Student: I have a fresh resist-strip bath, mixed from four volumes of 96 % sulfuric acid and one volume of 30 % hydrogen peroxide. I want the amount of Caro's acid, H₂SO₅, at equilibrium. The acid is in excess, so can't I say that all the peroxide is converted?

Lecturer: Excess acid does not settle it, because the reaction is reversible and makes water as well:

H₂SO₄ + H₂O₂ ⇌ H₂SO₅ + H₂O     (1)

Water drives it backwards, and both of your bottles contain water. Let us fix the premises and then calculate.

First, the bath is a closed liquid at fixed temperature T and pressure p, and reaction (1) is the one process that changes its composition. Peroxide decomposition, evaporation, ionic dissociation and consumption by resist are left out of the model.

Second, the liquid is an ideal mixture of the four molecular species in (1). Each chemical potential is

μᵢ = μᵢ° + RT ln yᵢ     (2)

where yᵢ is the mole fraction and μᵢ° belongs to the pure liquid at the same T and p.

Third, the initial concentrations are a for H₂SO₄, b for H₂O₂ and w for H₂O, with a > 0, b > 0 and w ≥ 0. There is no H₂SO₅ at the start.

Student: Concentration per which volume? The mixed liquid may not fill the sum of the two volumes I poured.

Lecturer: We choose a fixed reference volume V₀, the sum of the volumes measured before mixing. A "concentration" here is an amount divided by V₀, whatever volume the bath finally fills. I will show that the yield does not depend on this choice.

Let x be the concentration of H₂SO₅ formed. Reaction (1) uses one molecule of each reactant and makes one of each product, so the concentrations become

H₂SO₄: a − x
H₂O₂: b − x
H₂SO₅: x
H₂O: w + x     (3)

None of these can be negative. With m = min(a, b), the allowed range is therefore 0 ≤ x ≤ m.

Student: Now you will write down the law of mass action. Why should I accept it with concentrations, when your potentials contain mole fractions?

Lecturer: Then let us derive it. At fixed T and p, equilibrium is the minimum of the Gibbs energy G, and dG = Σ μᵢ dnᵢ. Let ξ = V₀x be the amount of H₂SO₅ formed. The two reactant amounts change by −dξ and the two product amounts by +dξ, so

dG/dξ = μ(H₂SO₅) + μ(H₂O) − μ(H₂SO₄) − μ(H₂O₂)     (4)

Insert (2). The four standard terms combine into ΔG°, products minus reactants. Define the ideal constant by K = exp(−ΔG°/RT), so that ΔG° = −RT ln K and K > 0. The logarithms combine into one:

dG/dξ = RT ln(Q/K),   Q = y(H₂SO₅) y(H₂O) / [y(H₂SO₄) y(H₂O₂)]     (5)

Each mole fraction is a concentration from (3) divided by the total concentration. The total is

(a − x) + (b − x) + x + (w + x) = a + b + w

and it does not change with x. It appears twice in the numerator of Q and twice in the denominator, so it cancels:

Q(x) = x(w + x) / [(a − x)(b − x)]     (6)

That is why concentrations may replace mole fractions here: two molecules react and two are formed.

Student: A vanishing derivative could also mark a maximum. And there might be several such points.

Lecturer: Look at how Q behaves for 0 < x < m. The numerator x(w + x) grows with x. Both factors of the denominator are positive and shrink. So Q increases strictly. It tends to 0 as x → 0, and it grows without bound as x → m, because at least one denominator factor goes to zero while the numerator stays positive.

Hence Q takes the value K at one point and no other. Below that point Q < K, and (5) gives dG/dξ < 0. Above it Q > K, and dG/dξ > 0. The Gibbs energy falls and then rises, so the point is its minimum.

Student: Then the equilibrium condition is Q = K.

Lecturer: Yes. Multiply it by the denominator, which is positive inside the interval:

K(a − x)(b − x) = x(w + x)     (7)

Expand the left side:

Kab − K(a + b)x + Kx² = wx + x²

Bring everything to the left and collect powers of x:

(K − 1)x² − [K(a + b) + w]x + Kab = 0     (8)

The equilibrium concentration is the root of (8) between 0 and min(a, b).

Student: A quadratic has two roots. Do I take the plus sign or the minus sign? And what happens at K = 1, where the quadratic formula divides by zero?

Lecturer: We can answer the first question with the slope. Call the left side of (8) f(x), and abbreviate

S = K(a + b) + w
D = S² − 4abK(K − 1)     (9)

First we need D > 0. Write out the square and subtract:

D = K²(a + b)² + 2(a + b)Kw + w² − 4abK² + 4abK

Since (a + b)² − 4ab = (a − b)², this becomes

D = K²(a − b)² + 2(a + b)Kw + w² + 4abK     (10)

No term is negative and the last one is positive, so D > 0 and √D is a positive real number.

For K ≠ 1 the two roots are

x₋ = (S − √D) / [2(K − 1)]
x₊ = (S + √D) / [2(K − 1)]     (11)

The slope of f is f′(x) = 2(K − 1)x − S. Put in the roots:

f′(x₋) = −√D
f′(x₊) = +√D     (12)

Now find the sign of the slope inside the physical interval. From (7), f(x) = K(a − x)(b − x) − x(w + x), and differentiating this form gives

f′(x) = −K[(a − x) + (b − x)] − w − 2x     (13)

For 0 < x < m both a − x and b − x are positive, so f′(x) < 0. The root in the interval has a negative slope. By (12) it is x₋, whether K is above or below 1.

Student: That settles the sign. But x₋ still has K − 1 underneath.

Lecturer: Multiply the numerator and denominator of x₋ by S + √D. The numerator becomes

(S − √D)(S + √D) = S² − D = 4abK(K − 1)

The factor 2(K − 1) cancels, and we have

x = 2abK / (S + √D)     (14)

At K = 1, equation (8) is linear: −(a + b + w)x + ab = 0. Its solution is x = ab/(a + b + w). In (14), K = 1 gives S = a + b + w and D = S², so the result is ab/S, the same value. Formula (14) therefore holds for every K > 0.

Student: Let me test it. If K becomes very large, I expect the scarcer reactant to be used up.

Lecturer: Divide the numerator and denominator of (14) by K. As K → ∞ with a, b and w fixed, S/K tends to a + b. From (10), √D/K tends to |a − b|. So

x → 2ab / (a + b + |a − b|)

The denominator is twice the larger of a and b. Dividing the product ab by the larger leaves the smaller, so x → min(a, b), as you expected. At any finite K the root lies strictly below min(a, b).

Student: Even if I start without water? Then nothing is there to push the reaction back.

Lecturer: The reaction makes its own water. With w = 0, equation (7) reads K(a − x)(b − x) = x². At x = m the left side would be zero and the right side m² > 0. So complete conversion does not satisfy the equilibrium condition.

Student: You still owe me the reference volume.

Lecturer: Suppose another choice of V₀ multiplies a, b and w by a common factor λ > 0. In (14) the numerator is multiplied by λ². S is multiplied by λ, D by λ², and hence the denominator by λ. So x is multiplied by λ, and every ratio such as x/b is unchanged. Define the yield by

η = x / min(a, b)     (15)

This number depends on K and on the ratios of a, b and w. The final volume of the bath drops out.

Student: Suppose I add water but keep the amounts of acid and peroxide. Doesn't that dilute everything equally and leave the yield alone?

Lecturer: On our fixed reference volume, adding water raises w and leaves a and b as they were. Differentiate f(x) = 0 with respect to w, with x depending on w. The explicit w in f stands in the term −wx, which contributes −x:

f′(x)·dx/dw − x = 0

At the equilibrium root f′(x) = −√D. For K = 1 this also holds, because then f′ = −S and √D = S. Therefore

dx/dw = −x/√D     (16)

The derivative is negative. Added water lowers the amount of H₂SO₅, and not merely its concentration in the diluted bath.

Student: Can I see the competition without the square root?

Lecturer: Divide (7) by Kx(a − x):

(b − x)/x = (w + x) / [K(a − x)]     (17)

The left side is unconverted peroxide over converted peroxide. The right side is the water at equilibrium over K times the acid that remains. So the excess of acid over peroxide is the wrong comparison for your opening question. What counts is the acid, weighted by K, against the water.

Student: Good. Now my bath, with numbers.

Lecturer: We read 4:1 as a ratio of volumes before mixing and the percentages as mass percentages, with water as the rest of each solution. The model needs three further parameters. We assume densities of ρ₁ = 1.8 g/cm³ for the acid solution and ρ₂ = 1.1 g/cm³ for the peroxide solution, and we assume K = 2 at the bath temperature.

With atomic masses of 1.008 amu for H, 15.999 amu for O and 32.06 amu for S, the molar masses are

M(H₂SO₄) = 98.07 g/mol
M(H₂O₂) = 34.01 g/mol
M(H₂O) = 18.02 g/mol

Take V₀ = 1 L. Four fifths of it are acid solution and one fifth is peroxide solution. Let p₁ and p₂ be the mass fractions of H₂SO₄ and H₂O₂ in their bottles. Then

a = (4/5) p₁ρ₁ / M(H₂SO₄) = 14.10 mol/L
b = (1/5) p₂ρ₂ / M(H₂O₂) = 1.940 mol/L

Student: And the water is what comes with the peroxide?

Lecturer: The acid bottle brings some too. The two contributions are

from the acid: (4/5)(1 − p₁)ρ₁ / M(H₂O) = 3.197 mol/L
from the peroxide: (1/5)(1 − p₂)ρ₂ / M(H₂O) = 8.548 mol/L

Their sum is w = 11.75 mol/L. Since b < a, peroxide is the limiting reactant and η = x/b.

Now use (9):

S = 43.82 mol/L
√D = 41.25 mol/L

and then (14):

x = 2abK/(S + √D) = 1.286 mol/L

Student: What would the other sign have given?

Lecturer: x₊ = 42.53 mol/L. That exceeds a, so the remaining H₂SO₄ would be negative. The slope argument had already excluded it.

The composition at equilibrium, per litre of reference volume, is

H₂SO₄: a − x = 12.81 mol/L
H₂O₂: b − x = 0.6542 mol/L
H₂SO₅: x = 1.286 mol/L
H₂O: w + x = 13.03 mol/L

Student: Let me check it with (17). Water over K times the remaining acid is 0.509. That is the ratio of unconverted to converted peroxide, so the converted fraction is 1 divided by 1 plus that ratio.

Lecturer: And this gives the same yield as x/b:

η = 66.3 %

In this model bath, with the assumed K and densities, 66.3 % of the peroxide charged is present as Caro's acid at equilibrium, and 33.7 % remains as H₂O₂.

The yield rises with K on every curve, and at any given K it is higher when the mixture contains more acid solution. Plotted is η from (14) and (15) against K for three volume ratios of acid solution to peroxide solution, with the bottles kept at 96 % and 30 % and the densities at 1.8 g/cm³ and 1.1 g/cm³. The vertical line marks the K = 2 that we assumed, and where it crosses the curve for your bath you read off the yield just calculated.

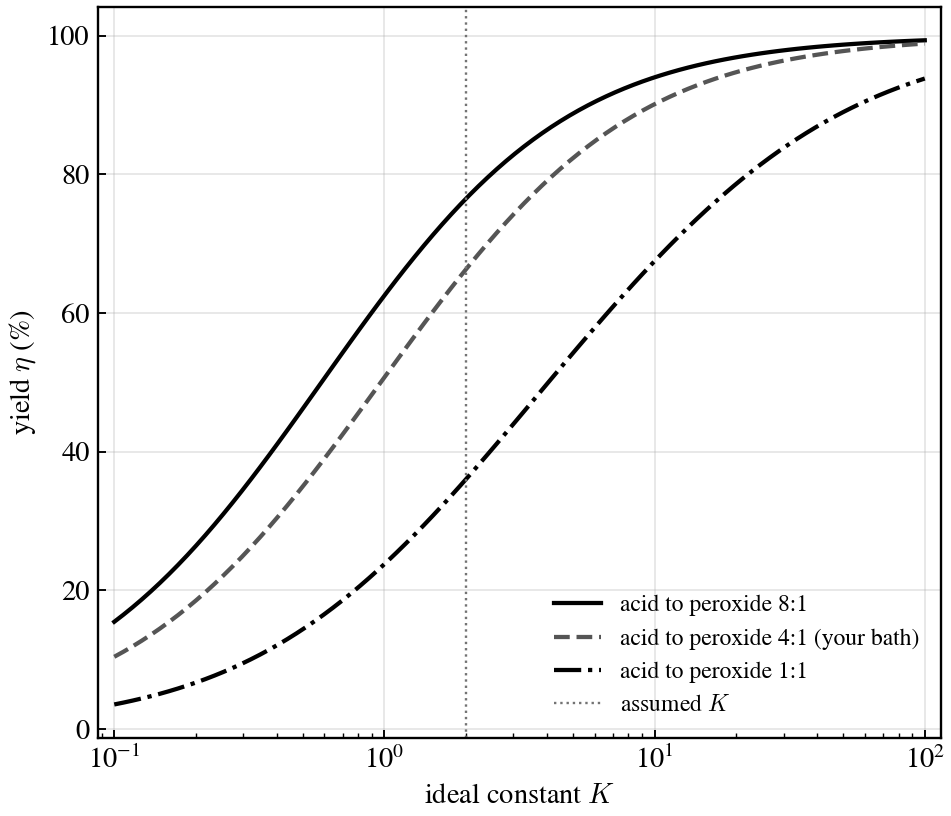

